# Quarter-power growth of interface states by hydrogen diffusion

Stress breaks Si–H bonds at the interface between silicon and its gate dielectric. Each broken bond leaves one interface state and releases one hydrogen atom. If the bonds break and re-form fast enough to stay in balance with the hydrogen at the interface, diffusion sets the pace, and the density of interface states follows

$$
N_{\rm it}(t)=A\,t^{1/4},\qquad
A^2=\frac{4\sqrt{\pi D}}{B(1/4,1/2)}\,\frac{k_fN_0}{k_r}.
$$

Here $B(a,b)=\int_0^1 q^{a-1}(1-q)^{b-1}\,dq$ is the beta function, with $B(1/4,1/2)=$ 5.244.

## Symbols and premises

The interface is the plane $x=0$, and hydrogen diffuses into $x>0$. All quantities are uniform along the interface.

| Symbol | Meaning | Unit |
|---|---|---|
| $N(t)=N_{\rm it}(t)$ | broken bonds per area, created since stress began | $\mathrm{cm^{-2}}$ |
| $N_0$ | Si–H bonds per area before stress | $\mathrm{cm^{-2}}$ |
| $n(x,t)$ | atomic hydrogen per volume | $\mathrm{cm^{-3}}$ |
| $n_0(t)=n(0,t)$ | hydrogen concentration at the interface | $\mathrm{cm^{-3}}$ |
| $k_f$ | dissociation rate constant | $\mathrm{s^{-1}}$ |
| $k_r$ | recombination rate constant | $\mathrm{cm^3\,s^{-1}}$ |
| $D$ | diffusivity of atomic hydrogen | $\mathrm{cm^2\,s^{-1}}$ |

The derivation uses these premises:

1. **Constant stress.** Temperature and gate bias are fixed for $t>0$, so $k_f$, $k_r$ and $D$ are constants.
2. **Clean start.** At $t=0$ there are no broken bonds and no free hydrogen.
3. **Free diffusion.** The released atoms move independently, without drift, trapping or reaction with one another, in a uniform half-space. They leave the half-space by recombination at the interface.
4. **Few broken bonds.** $N\ll N_0$.
5. **Fast reaction.** The net rate $dN/dt$ is small compared with the dissociation rate $k_fN_0$. The resulting balance is imposed for all $t>0$.

We consider functions $N(t)$ that are continuous, vanish at $t=0$ and are positive afterwards. Their derivative $N'(t)$ is continuous for $t>0$ and absolutely integrable down to $t=0$.

## Step 1: the reaction fixes a product

Dissociation acts on the $N_0-N$ intact bonds. Recombination needs a broken bond and a hydrogen atom at the interface. The net rate is therefore

$$
\frac{dN}{dt}=k_f(N_0-N)-k_rN\,n_0 .
$$

Solving for the recombination term gives

$$
k_rN\,n_0=k_fN_0\left[1-\frac{N}{N_0}-\frac{1}{k_fN_0}\frac{dN}{dt}\right].
$$

Premises 4 and 5 say that the last two terms in the bracket are small compared with 1. Dropping them leaves

$$
N(t)\,n_0(t)=K,\qquad K=\frac{k_fN_0}{k_r}. \tag{1}
$$

The constant $K$ has the unit $\mathrm{cm^{-5}}$, the product of an areal and a volume density. As broken bonds accumulate, the hydrogen concentration at the interface must fall in inverse proportion.

## Step 2: diffusion links the interface concentration to the history

Consider one atom per unit area released at $x=0$. After a time $\tau$ its distribution in the half-space is

$$
G(x,\tau)=\frac{1}{\sqrt{\pi D\tau}}\exp\!\left(-\frac{x^2}{4D\tau}\right),\qquad x\ge 0 .
$$

This function has the three required properties:

- It obeys the diffusion equation $\partial G/\partial\tau=D\,\partial^2G/\partial x^2$.
- Its slope at $x=0$ vanishes for $\tau>0$, so no flux crosses the interface after the release.
- Its integral over $x>0$ equals 1. The prefactor is twice that of a Gaussian on the full line, because all the hydrogen lies on one side.

Between times $s$ and $s+ds$ the interface supplies a net $N'(s)\,ds$ atoms per area. A negative value would mean net recapture. Because diffusion is linear, the contributions add:

$$
n(x,t)=\int_0^t N'(s)\,G(x,t-s)\,ds. \tag{2}
$$

To check the flux at the interface, differentiate:

$$
-D\frac{\partial G}{\partial x}
=\frac{x}{2\sqrt{\pi D}\,\tau^{3/2}}\exp\!\left(-\frac{x^2}{4D\tau}\right)
=\frac{\partial}{\partial\tau}\,\mathrm{erfc}\!\left(\frac{x}{\sqrt{4D\tau}}\right).
$$

Integrated from $\tau=0$ to any fixed positive time, this kernel gives a complementary error function that tends to 1 as $x\to0$. The interval of $\tau$ carrying this weight shrinks to $\tau=0$. The flux computed from (2) therefore tends to $N'(t)$, as conservation of hydrogen demands.

Setting $x=0$ in (2) gives

$$
n_0(t)=\frac{1}{\sqrt{\pi D}}\int_0^t\frac{N'(s)}{\sqrt{t-s}}\,ds. \tag{3}
$$

The interface concentration thus depends on the whole release history, with weight $1/\sqrt{t-s}$ for hydrogen released at time $s$.

## Step 3: the exponent and the coefficient

Try $N(t)=A\,t^p$ with $A>0$ and $p>0$. Then $N'(s)=Ap\,s^{p-1}$. With $s=tq$, equation (3) becomes

$$
n_0(t)=\frac{Ap}{\sqrt{\pi D}}\,t^{p-1/2}
\int_0^1q^{p-1}(1-q)^{-1/2}\,dq
=\frac{Ap\,B(p,1/2)}{\sqrt{\pi D}}\,t^{p-1/2}.
$$

The balance (1) now reads

$$
\frac{A^2p\,B(p,1/2)}{\sqrt{\pi D}}\,t^{2p-1/2}=K .
$$

The right side is constant, so the exponent of $t$ on the left must vanish. This requires $2p-1/2=0$, or $p=1/4$. The remaining equation is

$$
\frac{A^2B(1/4,1/2)}{4\sqrt{\pi D}}=K,
$$

and hence

$$
\boxed{\,N_{\rm it}(t)=\left[\frac{4\sqrt{\pi D}}{B(1/4,1/2)}\,\frac{k_fN_0}{k_r}\right]^{1/2}t^{1/4}\,}. \tag{4}
$$

To evaluate the beta function without endpoint singularities, put $q=\sin^4\theta$. Then $q^{-3/4}dq=4\cos\theta\,d\theta$ and $\sqrt{1-q}=\cos\theta\sqrt{1+\sin^2\theta}$, which gives

$$
B(1/4,1/2)=4\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+\sin^2\theta}} .
$$

## Step 4: a second route to the coefficient

Equation (3) can be inverted to give $N$ in terms of $n_0$. Multiply it by $1/\sqrt{u-t}$ and integrate over $t$ from 0 to $u$. Exchanging the order of integration gives

$$
\int_0^u\frac{n_0(t)}{\sqrt{u-t}}\,dt
=\frac{1}{\sqrt{\pi D}}\int_0^uN'(s)
\left[\int_s^u\frac{dt}{\sqrt{(t-s)(u-t)}}\right]ds .
$$

The inner integral equals $B(1/2,1/2)=\pi$ for every $s<u$. Since $N(0)=0$, the result is

$$
N(u)=\sqrt{\frac{D}{\pi}}\int_0^u\frac{n_0(t)}{\sqrt{u-t}}\,dt. \tag{5}
$$

Insert $n_0(t)=K/(A\,t^{1/4})$ from the balance:

$$
A\,u^{1/4}=\sqrt{\frac{D}{\pi}}\,\frac{K}{A}\,u^{1/4}B(3/4,1/2),
\qquad
A^2=K\sqrt{\frac{D}{\pi}}\,B(3/4,1/2).
$$

This agrees with (4), because the gamma-function form of the beta function gives

$$
B(1/4,1/2)\,B(3/4,1/2)
=\frac{\Gamma(1/4)\,\Gamma(1/2)^2}{\Gamma(5/4)}=4\pi .
$$

## Step 5: no other history fits

The trial in Step 3 covered power laws. We now show that (4) is the unique solution among histories that satisfy $N(t)\ge c\,t^{1/4}$ on $0\le t\le T$ for some constant $c>0$. The time $T$ is arbitrary, and $c$ may differ between histories.

Let $N_1$ and $N_2$ be two such solutions. Define $W=N_1-N_2$, and let $v$ be the difference of their interface concentrations. From (1),

$$
v=\frac{K}{N_1}-\frac{K}{N_2}=-\frac{K\,W}{N_1N_2},
\qquad\text{so}\qquad
\int_0^T vW\,dt\le 0 .
$$

Equation (5) is linear, so it also connects $W$ with $v$. Inserting it and using the symmetry between the two time variables gives

$$
\int_0^TvW\,dt=\frac12\sqrt{\frac{D}{\pi}}
\int_0^T\!\!\int_0^T\frac{v(t)\,v(s)}{\sqrt{|t-s|}}\,ds\,dt .
$$

For $t\ne s$, the substitution $y=s+(t-s)z$ shows that

$$
\int_{-\infty}^{\infty}\frac{dy}{|t-y|^{3/4}|s-y|^{3/4}}
=\frac{C}{\sqrt{|t-s|}},\qquad
C=\int_{-\infty}^{\infty}\frac{dz}{|1-z|^{3/4}|z|^{3/4}} .
$$

The constant $C$ is positive. It is finite because the singularities at $z=0$ and $z=1$ have power $-3/4$ and the integrand falls as $|z|^{-3/2}$ at large $|z|$. The double integral therefore becomes

$$
\frac1C\int_{-\infty}^{\infty}
\left[\int_0^T\frac{v(t)}{|t-y|^{3/4}}\,dt\right]^2dy\ge0 .
$$

The lower bounds on $N_1$ and $N_2$ make $|v|$ at most a constant times $t^{-1/4}$. The double integral then converges absolutely, which permits the exchange of integrations.

The integral of $vW$ is thus both nonpositive and nonnegative, so it is zero. Since $vW=-KW^2/(N_1N_2)$ is continuous for $t>0$ and never positive, $W$ vanishes throughout. The two histories coincide.

## What the result implies

**Scaling.** A stress time 16 times longer doubles $N_{\rm it}$. At fixed time, $N_{\rm it}$ is proportional to $D^{1/4}$ and to $(k_fN_0/k_r)^{1/2}$. Multiplying $k_f$ and $k_r$ by the same factor leaves it unchanged.

**Time window.** The two terms dropped in Step 1 can be evaluated on the solution:

$$
\varepsilon_N=\frac{N}{N_0}=\frac{A\,t^{1/4}}{N_0},\qquad
\varepsilon_r=\frac{1}{k_fN_0}\frac{dN}{dt}=\frac{A\,t^{-3/4}}{4k_fN_0}.
$$

The first grows and the second falls with time. Both are small when

$$
t_r=\left(\frac{A}{4k_fN_0}\right)^{4/3}\ll t\ll
\left(\frac{N_0}{A}\right)^4=t_N .
$$

**Depth of the hydrogen.** An atom released a time $\tau$ ago has mean depth $\int_0^\infty xG\,dx=2\sqrt{D\tau/\pi}$. Averaging over the release history gives

$$
\langle x\rangle=\frac{1}{N(t)}\int_0^tN'(s)\,2\sqrt{\frac{D(t-s)}{\pi}}\,ds
=\frac12\sqrt{\frac{Dt}{\pi}}\,B(1/4,3/2)
=\frac{B(1/4,1/2)}{3}\sqrt{\frac{Dt}{\pi}} .
$$

The last step uses $B(1/4,3/2)=\tfrac23B(1/4,1/2)$.

**Share beyond a depth $L$.** Integrating $G$ from $L$ to infinity gives $\mathrm{erfc}(L/\sqrt{4D\tau})$, which increases with $\tau$. Because $N'>0$ on the solution and no release is older than $t$, the share of hydrogen beyond $L$ is at most $\mathrm{erfc}(L/\sqrt{4Dt})$.

## Numerical illustration: negative-bias stress at 125 °C

Take a model silicon pMOSFET under constant negative gate bias at 125 °C. The following parameters are assumed for this temperature and bias:

- $N_0=$ 5 × 10¹² $\mathrm{cm^{-2}}$
- $k_f=$ 0.1 $\mathrm{s^{-1}}$
- $k_r=$ 10⁻¹⁶ $\mathrm{cm^3\,s^{-1}}$
- $D=$ 10⁻¹⁶ $\mathrm{cm^2\,s^{-1}}$
- thickness of dielectric and gate together, $L=$ 100 nm, with the same $D$ throughout

They give $K=$ 5.00 × 10²⁷ $\mathrm{cm^{-5}}$ and $A=$ 8.22 × 10⁹ $\mathrm{cm^{-2}\,s^{-1/4}}$. Equations (4) and (1) then yield:

| $t$ (s) | $N_{\rm it}$ ($\mathrm{cm^{-2}}$) | $n_0$ ($\mathrm{cm^{-3}}$) | $\varepsilon_N$ | $\varepsilon_r$ |
|---|---|---|---|---|
| 10 | 1.46 × 10¹⁰ | 3.42 × 10¹⁷ | 0.00292 | 7.31 × 10⁻⁴ |
| 100 | 2.60 × 10¹⁰ | 1.92 × 10¹⁷ | 0.00520 | 1.30 × 10⁻⁴ |
| 1000 | 4.62 × 10¹⁰ | 1.08 × 10¹⁷ | 0.00925 | 2.31 × 10⁻⁵ |
| 10000 | 8.22 × 10¹⁰ | 6.08 × 10¹⁶ | 0.0164 | 4.11 × 10⁻⁶ |

Over the tabulated interval both dropped terms stay below 1/50 of the retained one. The window limits are $t_r=$ 6.59 × 10⁻⁴ s and $t_N=$ 1.37 × 10¹¹ s. Before $t_r$ the solution has $\varepsilon_r>1$, and the illustration keeps the balance there as a premise.

Stress time $t$ is varied in the plot of the two dropped terms, $\varepsilon_N$ and $\varepsilon_r$, evaluated on solution (4) with $N_0=$ 5 × 10¹² $\mathrm{cm^{-2}}$, $k_f=$ 0.1 $\mathrm{s^{-1}}$, $k_r=$ 10⁻¹⁶ $\mathrm{cm^3\,s^{-1}}$ and $D=$ 10⁻¹⁶ $\mathrm{cm^2\,s^{-1}}$ held fixed. The falling $\varepsilon_r$ reaches the size of the retained term at $t_r$ and the rising $\varepsilon_N$ does so at $t_N$; well between these limits both are small.

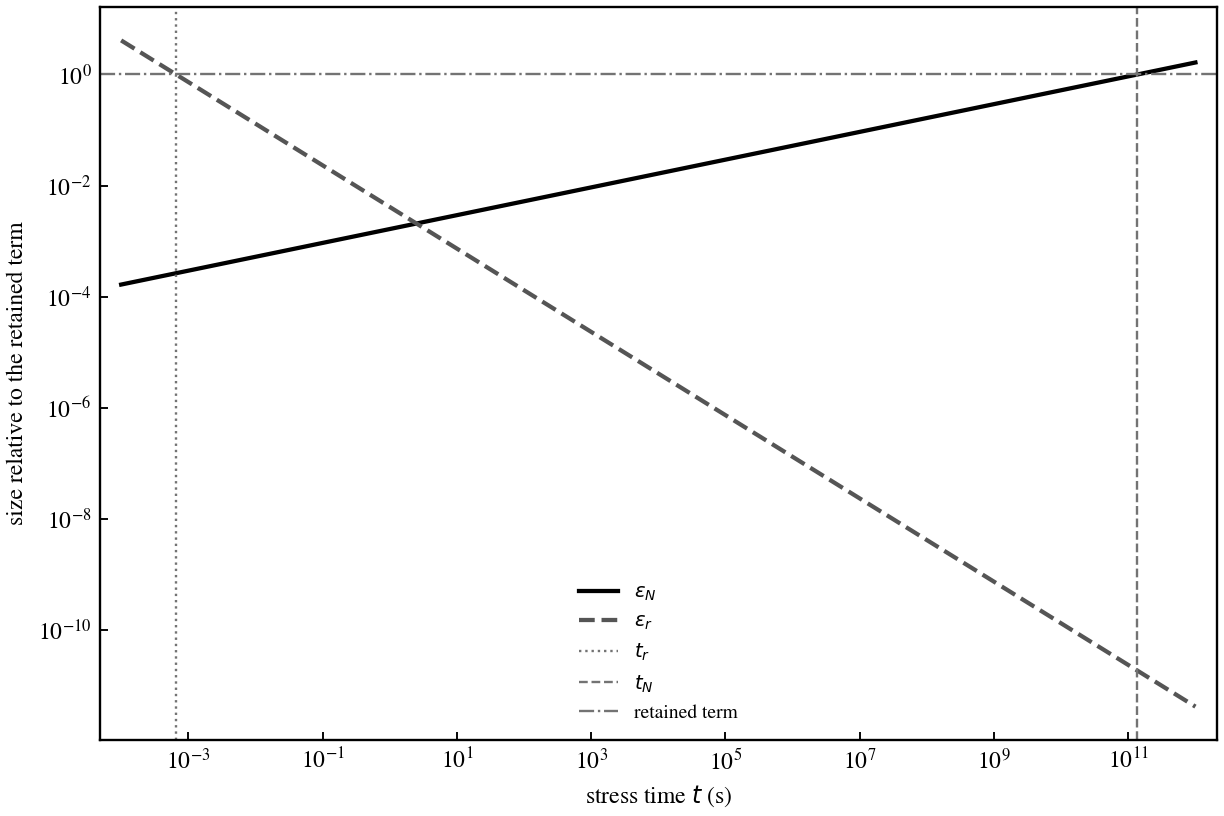

At the last tabulated time the mean hydrogen depth is 9.86 nm, less than the assumed thickness $L$. In the half-space solution, the share of hydrogen beyond $L$ is then at most 1.54 × 10⁻¹².

For this model device, 10000 s of stress creates $N_{\rm it}=$ 8.22 × 10¹⁰ $\mathrm{cm^{-2}}$.